A wrong reading of the U-shaped gold profile, and its repair

The attempt in steps 1 to 3 below is wrong: it finds more gold under the surface of a wafer than the model can put there. The premises and equation (1) come first and are shared by the mended derivation.

Beside the premises. Interstitial gold takes a lattice site by kicking out a silicon self-interstitial: Au_i ⇌ Au_s + I. Let C and C_I be the concentrations of substitutional gold and of self-interstitials, with equilibrium values C_s_eq and C_I_eq. The wafer has thickness d, and gold enters through both faces. The coordinate x runs from the mid-plane; by symmetry take x ≥ 0, so that the depth is z = d/2 − x.

Assume that interstitial gold is at its equilibrium concentration throughout and that the reaction is in local equilibrium. Mass action then gives C·C_I = C_s_eq·C_I_eq. The self-interstitials have a constant diffusivity D_I and no other source or sink in the bulk. The faces hold C_I = C_I_eq, and hence C = C_s_eq. The gold-free start is understood as the limit of a small uniform initial C.

Beside the diffusion equation. Each new substitutional atom releases one self-interstitial, so

∂C_I/∂t = D_I ∂²C_I/∂x² + ∂C/∂t.

The last premise is that the storage term on the left is dropped, from t = 0 onward. Put c = C/C_s_eq, w = 1/c = C_I/C_I_eq and D* = D_I C_I_eq/C_s_eq. Then

∂c/∂t = −D* ∂²w/∂x² = ∂/∂x [(D*/c²) ∂c/∂x], with c = 1 on the faces. (1)

Gold thus accumulates at the rate at which self-interstitials diffuse away.

Beside the numbers. A float-zone wafer with d = 500 µm is annealed at 1000 °C for t = 3600 s. It is represented by the model above with the assumed values C_s_eq = 10¹⁶ cm⁻³ and D_I C_I_eq = 3 × 10⁶ cm⁻¹ s⁻¹, and all numerical results are the model's. They give D* = 3.00 × 10⁻¹⁰ cm²/s and a length L = √(D*t) = 10.4 µm.

The attempt (wrong)

Step 1. Try c = a(t)/g(x), with g(0) = 1, g′(0) = 0 and a(0) = 0. Equation (1) separates into a·da/dt = kD* and g″ = −k/g, with a positive constant k. These integrate to a² = 2kD*t and g′² = −2k ln g. Substituting g = exp(−u²) gives du/dx = √(k/2) exp(u²), which integrates to an error function. Writing k = 2π/b², with b a free length,

c = (2√π L/b) exp(u²), erf(u) = 2x/b. (2)

Step 2. Put the steep walls of this U at the faces by choosing b = d:

C = C_m exp(u²), erf(u) = 2x/d, C_m = C_s_eq (2/d) √(πD*t). (3)

Define m = C_m/C_s_eq = 2√π L/d. Here m = 0.0737, and C_m = 7.37 × 10¹⁴ cm⁻³.

Step 3. "Since m is small, the wafer is well below saturation, so (3) holds at every depth." At z = 1 µm, the relation erfc(u) = 2z/d gives u = 2.04, and therefore

C = 4.64 × 10¹⁶ cm⁻³ (wrong).

The symptom

This is 4.64 times C_s_eq. Equation (1) has a positive diffusivity, and neither its initial nor its surface values exceed 1, so by the maximum principle c cannot exceed 1. Profile (3) crosses that limit at u² = ln(1/m), a depth of 5.59 µm, and diverges at the face.

The gold content shows the same fault. For any b, differentiating (2) gives

c dx = 2L du. (4)

With b = d the face lies at u = ∞, so the wafer would hold infinitely much gold after any finite time.

The faulty line

The fault is the quoted sentence of step 3. Profile (3) satisfies the differential equation, but with w = 0 on the faces: it describes a surface that removes every self-interstitial. The actual condition is w = 1. A small m means that w is large at the mid-plane, but near a face w is of order 1, and the difference between 0 and 1 is as large as the quantity sought.

No fixed b meets the surface condition at all times, because (2) grows as √t at every point while the surface value stays constant.

The mended derivation

Beside the method. The comparison principle for parabolic equations brackets the solution. A positive function that obeys ∂c/∂t ≥ −D* ∂²(1/c)/∂x², and is not below the solution initially or on the faces, stays at or above it. The same holds with all inequalities reversed. Take 0 < m < 1.

Beside the upper bound. In (3), w = exp(−u²)/m has the slope ∂w/∂z = u/L. Replace the part next to the face by the tangent that passes through the correct surface point, z = 0, w = 1. It touches the curve at u = u₁, at the depth z₁ = (d/2) erfc(u₁), where 1 + u₁z₁/L = exp(−u₁²)/m. Multiplying by m gives

exp(−u₁²) − √π u₁ erfc(u₁) = m. (5)

The left side has the derivative −√π erfc(u₁) and falls from 1 to 0, so there is one root. With ℓ = L/u₁, the mended profile is

c₊ = 1/(1 + z/ℓ) for z ≤ z₁,
c₊ = m exp(u²), with u from (3), for z ≥ z₁. (6)

It equals 1 on the faces, and its value and slope are continuous at z₁. The inner part solves (1). In the surface layer ∂²w/∂x² = 0, while ∂c₊/∂t ≥ 0, because L grows and u₁ falls with time. A shift of the time origin, which vanishes with the initial concentration, makes c₊ start at or above the solution. Hence c ≤ c₊.

Beside the lower bound. Return to (2) and choose b > d, so that the divergence lies outside the wafer and c reaches 1 on the faces at the end of the anneal. If u₂ is the value of u on the face, these conditions read

erf(u₂) = d/b, m erf(u₂) exp(u₂²) = 1. (7)

Call this profile c₋. With b held fixed, it solves the differential equation, starts from zero and is below 1 on the faces at all earlier times. Hence c ≥ c₋.

Beside the square-root law. At the mid-plane the two bounds give

m erf(u₂) ≤ c(0, t) ≤ m. (8)

As m → 0, equation (7) sends u₂ to infinity and b to d. The ratio of the bounds then tends to 1 at every fixed interior point. This is the sense in which the U-shaped profile (3) and the √t filling hold well below saturation.

Beside the gold content. Integrating with (4) over both halves of the wafer, and adding the two surface layers of (6) for the upper bound, gives a finite content Q per unit area:

4Lu₂ ≤ Q/C_s_eq ≤ 4Lu₁ + 2ℓ ln(1 + z₁/ℓ). (9)

The size of the error

For the model wafer, (5) gives u₁ = 1.06, z₁ = 33.5 µm and ℓ = 9.81 µm. Equation (7) gives u₂ = 1.62 and b = 511.2 µm. The values of C/C_s_eq are:

Depth (µm) | Profile (3) | Lower bound c₋ | Upper bound c₊
0.1 | 38.8 | 0.985 | 0.990
1 | 4.64 | 0.867 | 0.907
10 | 0.607 | 0.417 | 0.495
50 | 0.167 | 0.154 | 0.167
250 (mid-plane) | 0.0737 | 0.0721 | 0.0737

At a depth of 1 µm the concentration lies between 8.67 × 10¹⁵ and 9.07 × 10¹⁵ cm⁻³. The attempt is too high by a factor between 5.11 and 5.35.

Clipping (3) at C_s_eq does not remove the error. At 10 µm the profile is already below C_s_eq, yet it is still too high by a factor of at least 1.23.

How far below the face does the error of the attempt reach? The plot shows C/C_s_eq against depth, on logarithmic axes, for profile (3) and the two bounds in the model wafer with d = 500 µm after 3600 s at 1000 °C. Both bounds tend to 1 at the face, whereas profile (3) exceeds saturation at depths below 5.59 µm and stays above the upper bound until it joins it at z₁ = 33.5 µm.

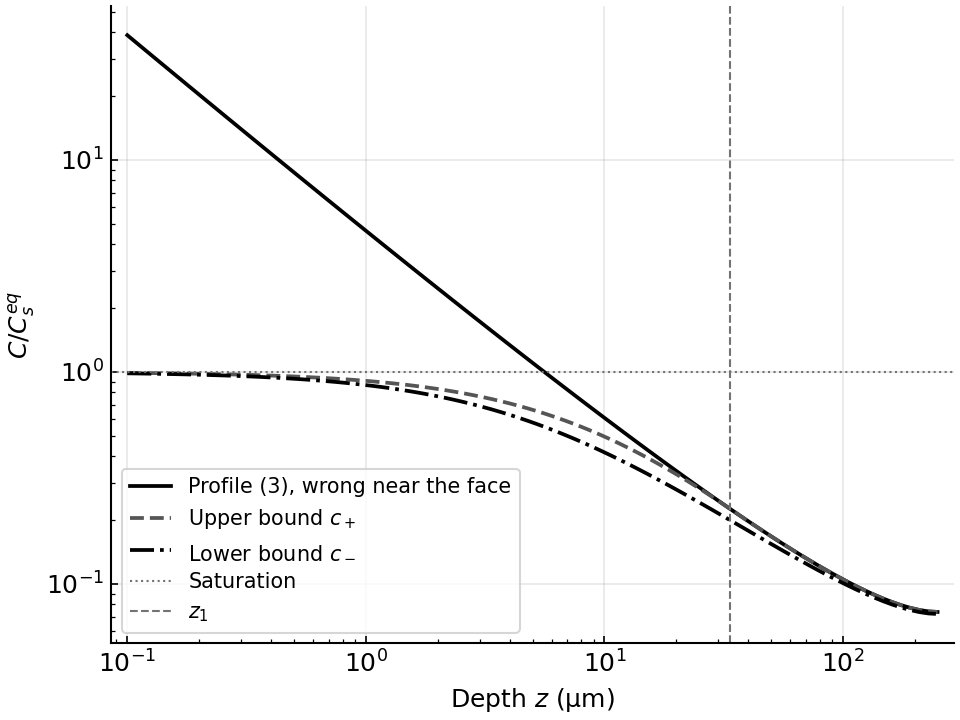

The gold content, infinite in the attempt, lies between 6.74 × 10¹³ and 7.32 × 10¹³ cm⁻². The mid-plane value of step 2 survives: by (8), it is too high by at most 2.2 %.